\section*{Stationary states, orthogonality and quantum beats}

\subsection*{Premises and conventions}

A spinless, nonrelativistic particle of mass $m$ and charge $q$ moves in the whole of one- or three-dimensional space. Its state is a complex wave function $\psi(\mathbf r,t)$, and $x$ is one Cartesian coordinate. Units are SI, $h=2\pi\hbar$, a star denotes complex conjugation, and integrals without limits extend over all space. The scalar product and the norm are
\begin{equation}
\langle f|g\rangle=\int f^*g\,d\tau,\qquad \|f\|^2=\langle f|f\rangle,
\end{equation}
with $d\tau$ the volume element, so that $\langle f|g\rangle^*=\langle g|f\rangle$. The results hold under four premises.

\textbf{P1 (dynamics).} The wave function obeys the Schr\"odinger equation
\begin{equation}\label{tdse}
i\hbar\,\partial_t\psi=H\psi,\qquad H=\frac{\boldsymbol\Pi^2}{2m}+V,\qquad \boldsymbol\Pi=-i\hbar\nabla-q\mathbf A .
\end{equation}

\textbf{P2 (static, real fields).} The potential energy $V(\mathbf r)$ and the vector potential $\mathbf A(\mathbf r)$ are real and independent of time.

\textbf{P3 (admissible functions).} $H$ acts on a linear space of admissible functions $f$, for which $f$, $xf$ and $Hf$ are square integrable. These functions are smooth enough for integration by parts and decay fast enough for the surface terms at infinity to vanish. When $\mathbf A=0$, the conjugate of an admissible function is admissible. An eigenfunction is a nonzero admissible solution of $H\phi=E\phi$, that is, a bound state. Each eigenvalue has a finite number of linearly independent eigenfunctions, which span its eigenspace.

\textbf{P4 (probability interpretation).} For $\|\psi\|=1$, the probability density of position is $\rho=|\psi|^2$, and the mean of an observable $O$ is $\langle O\rangle=\langle\psi|O\psi\rangle$. The probability of finding the energy $E$ is the squared norm of the projection of $\psi$ on the eigenspace of $E$. The energy spread is $\Delta E=\|(H-\langle H\rangle)\psi\|$.

Matrix elements between normalised eigenfunctions are written $O_{ln}=\langle\phi_l|O\phi_n\rangle$.

\subsection*{Statement}

\textbf{Theorem 1 (stationary states).} Every normalised solution of \eqref{tdse} that is a product of a function of position and a function of time has the form
\begin{equation}\label{stat}
\psi_n(\mathbf r,t)=\phi_n(\mathbf r)\,e^{-iE_nt/\hbar},\qquad H\phi_n=E_n\phi_n,
\end{equation}
with real $E_n$. Conversely, every normalised eigenfunction gives such a solution. In it the density and the mean of every time-independent observable are constant, and $\Delta E=0$.

\textbf{Theorem 2 (orthogonality).} Eigenfunctions of unequal energies are orthogonal. Those of equal energy can be chosen orthogonal, so that
\begin{equation}\label{orth}
\langle\phi_l|\phi_n\rangle=\delta_{ln}.
\end{equation}

\textbf{Theorem 3 (real eigenfunctions).} If $\mathbf A=0$, the orthonormal eigenfunctions can all be chosen real. An eigenfunction of a nondegenerate level is then a real function times a constant phase factor.

\textbf{Theorem 4 (quantum beats).} Let $\phi_1$ and $\phi_2$ be normalised eigenfunctions with $E_2>E_1$, and let the initial state be $c_1\phi_1+c_2\phi_2$ with $|c_1|^2+|c_2|^2=1$. The mean position is
\begin{equation}\label{beat}
\langle x\rangle(t)=\bar x+X\cos(\omega t-\delta),\qquad \omega=\frac{E_2-E_1}{\hbar},
\end{equation}
where the centre, the amplitude and the phase are
\begin{equation}\label{amp}
\bar x=|c_1|^2x_{11}+|c_2|^2x_{22},\qquad X=2|c_1c_2x_{12}|,\qquad \delta=\arg(c_1^*c_2x_{12}).
\end{equation}
If $c_1c_2x_{12}=0$, the mean position is constant. Otherwise its least period is
\begin{equation}\label{period}
T=\frac{2\pi}{\omega}=\frac{h}{E_2-E_1}.
\end{equation}

\textbf{Theorem 5 (size of the beat).} The amplitude obeys $X\le|x_{12}|$, with equality for $|c_1|=|c_2|$. Suppose further that the motion is one-dimensional with $\mathbf A=0$, that $x\phi_1$ and $x\phi_2$ are admissible, and that $\phi_1$ is the ground state, so that $\langle w|(H-E_1)w\rangle\ge0$ for every admissible $w$. Then
\begin{equation}\label{bound}
|x_{12}|\le\sqrt{\frac{\hbar}{2m\omega}} .
\end{equation}

\subsection*{Proofs}

\textbf{Step 1: $H$ is Hermitian.} For a Cartesian component $\Pi_j$ and two differentiable functions $f$ and $u$, the terms containing the real field $A_j$ cancel in the difference
\begin{equation}\label{first}
f^*\,\Pi_ju-(\Pi_jf)^*u=-i\hbar\,\partial_j(f^*u).
\end{equation}
Apply \eqref{first} once to the pair $(f,\Pi_jg)$ and once to the pair $(\Pi_jf,g)$, and add the two equations. The mixed term $(\Pi_jf)^*\Pi_jg$ enters with opposite signs and drops out. Sum over $j$ and divide by $2m$. Since $V$ is real, $f^*Vg-(Vf)^*g=0$, and therefore
\begin{equation}\label{green}
f^*Hg-(Hf)^*g=-\frac{i\hbar}{2m}\,\nabla\cdot\left[f^*\,\boldsymbol\Pi g+(\boldsymbol\Pi f)^*g\right].
\end{equation}
By the divergence theorem the integral of the right side is a surface term, which vanishes by P3. For admissible $f$ and $g$ this leaves
\begin{equation}\label{herm}
\langle f|Hg\rangle=\langle Hf|g\rangle .
\end{equation}

\textbf{Step 2: the norm is conserved and the solution is unique.} Equation \eqref{tdse} and its conjugate give $i\hbar\,\partial_t\rho=\psi^*H\psi-(H\psi)^*\psi$. With $f=g=\psi$ in \eqref{green}, this becomes the continuity equation
\begin{equation}\label{cont}
\partial_t\rho+\nabla\cdot\mathbf J=0,\qquad \mathbf J=\frac1m\,\mathrm{Re}\,(\psi^*\boldsymbol\Pi\psi),
\end{equation}
in which $\mathbf J$ is the probability current. Integration over space shows that $\|\psi\|$ is constant, so the normalisation required in P4 persists. The difference of two solutions is itself a solution, because \eqref{tdse} is linear. If the two agree at $t=0$, their difference has zero norm then and hence at all times. The initial state thus determines the solution.

\textbf{Step 3: separation of the variables.} Let $\psi=\phi(\mathbf r)f(t)$ be a normalised solution. Scale the factors so that $\|\phi\|=1$; then $|f(t)|=1$, and $f$ has no zero. By P2 the operator $H$ acts on the position factor and contains no time, so \eqref{tdse} reads
\begin{equation}\label{sep}
i\hbar\,\dot f\,\phi=f\,H\phi .
\end{equation}
The scalar product of this equation with $\phi$ is
\begin{equation}\label{time}
i\hbar\,\dot f=Ef,\qquad E=\langle\phi|H\phi\rangle ,
\end{equation}
where $E$ is a constant. Inserting \eqref{time} into \eqref{sep} and dividing by $f$ gives $H\phi=E\phi$. Equation \eqref{time} has the solution $f(t)=f(0)e^{-iEt/\hbar}$, and the factor $f(0)$, of unit modulus, can be absorbed in $\phi$. This is the form \eqref{stat}. Conversely, if $H\phi_n=E_n\phi_n$, both sides of \eqref{tdse} equal $E_n\psi_n$, so $\psi_n$ is a solution.

\textbf{Step 4: the energies are real.} Put two eigenfunctions into \eqref{herm}. The left side is $E_n\langle\phi_l|\phi_n\rangle$. The right side is $E_l^*\langle\phi_l|\phi_n\rangle$, because the first argument of the scalar product is conjugated. Hence
\begin{equation}\label{key}
(E_n-E_l^*)\,\langle\phi_l|\phi_n\rangle=0 .
\end{equation}
For $l=n$ the scalar product is positive, so $E_n=E_n^*$. The time factor in \eqref{stat} therefore has unit modulus and cancels against its conjugate in $\rho$ and in $\langle O\rangle$, which take the constant values $|\phi_n|^2$ and $O_{nn}$. In particular $\langle H\rangle=E_n$, and $(H-E_n)\psi_n=0$ gives $\Delta E=0$. This proves Theorem 1.

\textbf{Step 5: orthogonality.} With real energies and $E_l\ne E_n$, the first factor in \eqref{key} is nonzero, so $\langle\phi_l|\phi_n\rangle=0$. For equal energies \eqref{key} imposes no condition. Let $u_1,\dots,u_N$ be a basis of one eigenspace, and form in turn the Gram--Schmidt combinations
\begin{equation}\label{gs}
w_n=u_n-\sum_{l<n}\langle\phi_l|u_n\rangle\,\phi_l,\qquad \phi_n=\frac{w_n}{\|w_n\|}.
\end{equation}
No $w_n$ vanishes, since the $u_n$ are linearly independent. Each $w_n$ is orthogonal to the preceding $\phi_l$ by construction, and it belongs to the same eigenvalue because $H$ is linear. Doing this in every eigenspace gives \eqref{orth} and proves Theorem 2.

\textbf{Step 6: real eigenfunctions.} For $\mathbf A=0$ the operator $H=-\hbar^2\nabla^2/2m+V$ has real coefficients. The conjugate of $H\phi=E\phi$ is then $H\phi^*=E\phi^*$, where the reality of $E$ has been used. By linearity the real functions
\begin{equation}
\mathrm{Re}\,\phi=\frac{\phi+\phi^*}{2},\qquad \mathrm{Im}\,\phi=\frac{\phi-\phi^*}{2i}
\end{equation}
solve the same equation, and $\phi$ is a linear combination of them. The real and imaginary parts of the members of a basis therefore span the eigenspace, and a real basis can be selected from among them. Applied to this basis, \eqref{gs} has real coefficients and yields real orthonormal functions. If the level is nondegenerate, every normalised eigenfunction is a multiple of the one real basis function, with a factor of unit modulus. This proves Theorem 3. For real $\phi_n$ and $\mathbf A=0$ the product $\psi_n^*\boldsymbol\Pi\psi_n=-i\hbar\,\phi_n\nabla\phi_n$ is imaginary, so by \eqref{cont} the state carries no current.

The condition $\mathbf A=0$ cannot be dropped. For a constant vector potential of component $A_0$ along $x$, with $qA_0\ne0$,
\begin{equation}
\boldsymbol\Pi\left(e^{iqA_0x/\hbar}\phi\right)=e^{iqA_0x/\hbar}\,(-i\hbar\nabla\phi).
\end{equation}
The eigenfunctions are thus those for $\mathbf A=0$ multiplied by $e^{iqA_0x/\hbar}$, with unchanged energies. For a nondegenerate level the phase now varies continuously with $x$, and no constant factor makes the function real.

\textbf{Step 7: evolution of two levels.} By linearity and Theorem 1,
\begin{equation}\label{super}
\psi=c_1\phi_1e^{-iE_1t/\hbar}+c_2\phi_2e^{-iE_2t/\hbar}=e^{-iE_1t/\hbar}\left(c_1\phi_1+c_2\phi_2e^{-i\omega t}\right)
\end{equation}
solves \eqref{tdse}. It has the initial value prescribed in Theorem 4, and by Step 2 it is the unique such solution. The common phase factor cancels in the density,
\begin{equation}\label{dens}
\rho=|c_1|^2|\phi_1|^2+|c_2|^2|\phi_2|^2+2\,\mathrm{Re}\left(c_1^*c_2\,\phi_1^*\phi_2\,e^{-i\omega t}\right).
\end{equation}
The last term is the interference term. Its integral vanishes by Theorem 2, so it moves probability from place to place while the total stays $|c_1|^2+|c_2|^2=1$. For a time-independent Hermitian observable, $O_{21}=O_{12}^*$, and the two cross terms in $\langle\psi|O\psi\rangle$ are conjugates of each other:
\begin{equation}\label{mean}
\langle O\rangle=|c_1|^2O_{11}+|c_2|^2O_{22}+2\,\mathrm{Re}\left(c_1^*c_2\,O_{12}\,e^{-i\omega t}\right).
\end{equation}
Take $O=x$, whose matrix elements are finite by P3, and write $c_1^*c_2x_{12}=|c_1c_2x_{12}|e^{i\delta}$. The last term of \eqref{mean} becomes $2|c_1c_2x_{12}|\cos(\omega t-\delta)$, which gives \eqref{beat} and \eqref{amp}. A cosine of nonzero amplitude has the least period $2\pi/\omega$, which is \eqref{period}. This proves Theorem 4.

\textbf{Step 8: bounds on the amplitude.} The identity $1-2|c_1c_2|=(|c_1|-|c_2|)^2$ shows that $2|c_1c_2|\le1$, with equality for equal weights. This is the first part of Theorem 5. In one dimension with $\mathbf A=0$, let a prime denote $d/dx$. The product rule $(x\phi_n)''=x\phi_n''+2\phi_n'$ and the eigenvalue equation give
\begin{equation}\label{comm}
(H-E_n)(x\phi_n)=-\frac{\hbar^2}{m}\,\phi_n' .
\end{equation}
Put $g=x\phi_1$. The number $\langle g|(H-E_1)g\rangle$ is real by \eqref{herm}, so its integrand may be replaced by the real part. Using $2\,\mathrm{Re}(\phi_1^*\phi_1')=(|\phi_1|^2)'$ and integrating by parts,
\begin{equation}\label{sum}
\langle g|(H-E_1)g\rangle=-\frac{\hbar^2}{2m}\int x\,(|\phi_1|^2)'\,dx=\frac{\hbar^2}{2m}.
\end{equation}
Now decompose $g=x_{21}\phi_2+w$. Since $\langle\phi_2|g\rangle=x_{21}$, the remainder $w$ is orthogonal to $\phi_2$. The cross terms in \eqref{sum} then vanish, because $\langle\phi_2|(H-E_1)w\rangle=\hbar\omega\langle\phi_2|w\rangle=0$, and
\begin{equation}
\frac{\hbar^2}{2m}=\hbar\omega\,|x_{12}|^2+\langle w|(H-E_1)w\rangle\ge\hbar\omega\,|x_{12}|^2 .
\end{equation}
Dividing by $\hbar\omega$ and taking the square root gives \eqref{bound} and completes Theorem 5.

\subsection*{Consequences}

\textbf{Energy and recurrence.} By P4 and \eqref{super}, the energies $E_1$ and $E_2$ are found with the constant probabilities $|c_1|^2$ and $|c_2|^2$. They differ from $\langle H\rangle$ by $-|c_2|^2\hbar\omega$ and $|c_1|^2\hbar\omega$. Averaging the squares of these differences gives
\begin{equation}\label{spread}
\Delta E=|c_1c_2|\,\hbar\omega .
\end{equation}
The overlap with the initial state follows from \eqref{orth} and \eqref{super}:
\begin{equation}\label{surv}
|\langle\psi(0)|\psi(t)\rangle|^2=\left||c_1|^2+|c_2|^2e^{-i\omega t}\right|^2=1-4|c_1c_2|^2\sin^2\frac{\omega t}{2}.
\end{equation}
The state returns to itself, up to a phase factor, after each period $T$.

\textbf{Momentum.} Let $p=-i\hbar\,d/dx$, under the conditions of \eqref{comm}. The scalar product of that equation with $\phi_l$ gives $p_{ln}=im(E_l-E_n)x_{ln}/\hbar$. Thus $p_{11}=p_{22}=0$ and $p_{12}=-im\omega x_{12}$, and \eqref{mean} yields
\begin{equation}\label{mom}
\langle p\rangle=-m\omega X\sin(\omega t-\delta)=m\,\frac{d\langle x\rangle}{dt}.
\end{equation}

\textbf{Absence of a beat.} If $\phi_1$ and $\phi_2$ are both even or both odd in $x$, the integrand of $x_{12}$ is odd and $X=0$. In an ensemble with fixed $|c_1|$ and $|c_2|$ and a uniformly distributed relative phase, the interference term in \eqref{dens} averages to zero. That ensemble has the same energy probabilities as the superposition, but its mean position stays at $\bar x$.

\subsection*{Illustration: the two lowest levels of a bond stretch}

\textbf{Model.} Take a model diatomic molecule with the atomic masses of the process gas hydrogen fluoride, $m_{\rm H}$ = 1.008 amu and $m_{\rm F}$ = 18.998 amu. The model has one coordinate, the displacement $x$ of the bond length from the potential minimum, which ranges over the whole line. There is no rotation, $\mathbf A=0$, and $m=m_{\rm H}m_{\rm F}/(m_{\rm H}+m_{\rm F})$ is the reduced mass. The potential is assumed to have the Morse form
\begin{equation}
V(x)=D\left(1-e^{-\kappa x}\right)^2,\qquad \omega_e=\kappa\sqrt{2D/m},
\end{equation}
where $m\omega_e^2=V''(0)$. The depth $D$ = 6 eV and the harmonic wavenumber $\omega_e/2\pi c$ = 4000 cm$^{-1}$, with $c$ the speed of light, are assumed parameters. All results below are those of this model.

\textbf{Eigenfunctions.} Define
\begin{equation}
\lambda=\frac{2D}{\hbar\omega_e},\qquad \varepsilon=\frac{\hbar^2\kappa^2}{2m}=\frac{D}{\lambda^2},\qquad z=2\lambda e^{-\kappa x},\qquad \theta=z\frac{d}{dz}.
\end{equation}
Then $d/dx=-\kappa\theta$ and $H=D+\varepsilon(-\theta^2+z^2/4-\lambda z)$. Substituting $\phi=z^se^{-z/2}P(z)$ and $E=D-\varepsilon s^2$ turns the eigenvalue equation into
\begin{equation}
\theta^2P+(2s-z)\,\theta P+\left(\lambda-s-\tfrac12\right)zP=0 .
\end{equation}
Write $k=2\lambda-1$ and suppose $k>2$. A constant $P$ is a solution for $s=k/2$. For $P=b-z$, the terms in $z^2$ require $s=k/2-1$, and the terms in $z$ require $b=2s+1=k-1$. With $|dx|=dz/\kappa z$ and $\int_0^\infty z^{\nu-1}e^{-z}dz=\Gamma(\nu)$, the normalised functions are
\begin{equation}
\phi_1=\sqrt{\frac{\kappa}{\Gamma(k)}}\;z^{k/2}e^{-z/2},\qquad \phi_2=\sqrt{k-2}\;\frac{k-1-z}{z}\,\phi_1 .
\end{equation}
Both are real and decay at least exponentially as $|x|\to\infty$. Their overlap is proportional to $(k-1)\Gamma(k-1)-\Gamma(k)=0$, as Theorem 2 requires. The first has no node and the second has one. By Sturm's oscillation theorem for bound states in one dimension, they are the ground state, $v=0$, and the first excited state, $v=1$. Their energies differ by
\begin{equation}\label{gap}
E_2-E_1=\varepsilon\left[\frac{k^2}{4}-\left(\frac k2-1\right)^2\right]=\varepsilon(k-1)=\hbar\omega_e\left(1-\frac1\lambda\right).
\end{equation}

\textbf{Matrix elements.} The coordinate is $x=[\ln(2\lambda)-\ln z]/\kappa$. Differentiating the gamma integral with respect to $\nu$ gives $\int_0^\infty z^{\nu-1}e^{-z}\ln z\,dz=\Gamma(\nu)G(\nu)$, where $G=\Gamma'/\Gamma$ is the digamma function. Hence
\begin{equation}
\begin{aligned}
\kappa x_{11}&=\ln(2\lambda)-G(k),\\
\kappa x_{12}&=\sqrt{k-2}\,[G(k)-G(k-1)],\\
\kappa x_{22}&=\ln(2\lambda)-(k-1)G(k-2)+(k-2)[2G(k-1)-G(k)].
\end{aligned}
\end{equation}
The recurrence $G(\nu+1)=G(\nu)+1/\nu$ reduces the last two lines to
\begin{equation}\label{elem}
x_{12}=\frac{\sqrt{k-2}}{\kappa(k-1)},\qquad x_{22}=x_{11}+\frac1\kappa\left(\frac{1}{k-2}+\frac{2}{k-1}\right).
\end{equation}
Equations \eqref{gap} and \eqref{elem} give $2m\omega x_{12}^2/\hbar=(k-2)/(k-1)$, which is less than unity, in agreement with \eqref{bound}.

\textbf{Numbers.} The inputs give $m$ = 0.957 amu, $\kappa$ = 21.7 nm$^{-1}$, $\lambda$ = 24.2 and $k$ = 47.4, so the condition $k>2$ is met. Measured from the potential minimum, the levels lie at $E_1$ = 0.245 eV and $E_2$ = 0.721 eV. The matrix elements are $x_{11}$ = 1.45 pm, $x_{22}$ = 4.46 pm and $x_{12}$ = 6.70 pm.

Choose $c_1=c_2=1/\sqrt2$, for which $\delta=0$ and, by \eqref{spread}, $\Delta E$ = 0.238 eV. The mean displacement oscillates about $\bar x$ = 2.96 pm with the amplitude $X=x_{12}$ = 6.70 pm, below the bound of 6.78 pm set by \eqref{bound}. The period is $T$ = 8.70 fs, longer than $2\pi/\omega_e$ = 8.34 fs by the factor $\lambda/(\lambda-1)$.

The mean displacement starts at 9.66 pm. It passes $\bar x$ at $t=T/4$, where by \eqref{mom} it decreases at its greatest rate, $\omega X$ = 4.84 pm/fs. At $t=T/2$ = 4.35 fs it reaches its least value, −3.75 pm, and by \eqref{surv} the state is then orthogonal to the initial one.

The plot below shows the density \eqref{dens} for $c_1=c_2=1/\sqrt2$ at $t=0$, $T/4$ and $T/2$, with vertical lines at the corresponding mean displacements $\bar x+X$, $\bar x$ and $\bar x-X$. The interference term moves probability towards the stretched bond at $t=0$ and towards the compressed bond at $t=T/2$, while at $t=T/4$ it vanishes and leaves the average of the two stationary densities. The profiles at $t=0$ and $t=T/2$ are not mirror images of each other, because the Morse potential is asymmetric.

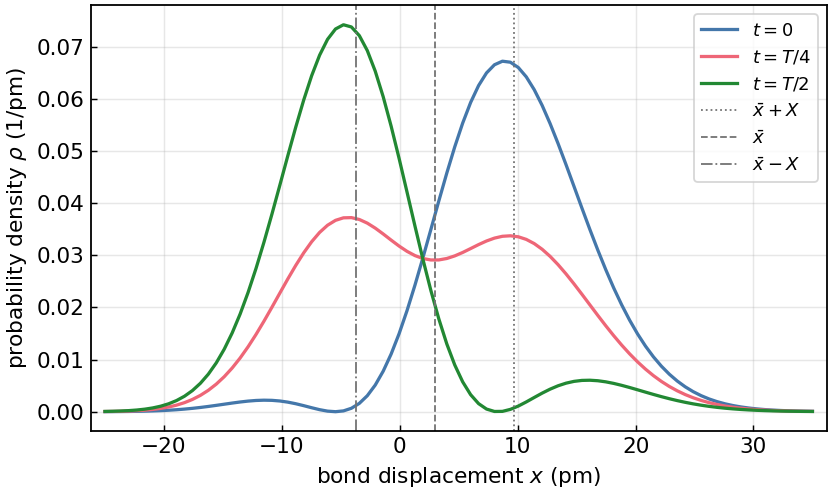

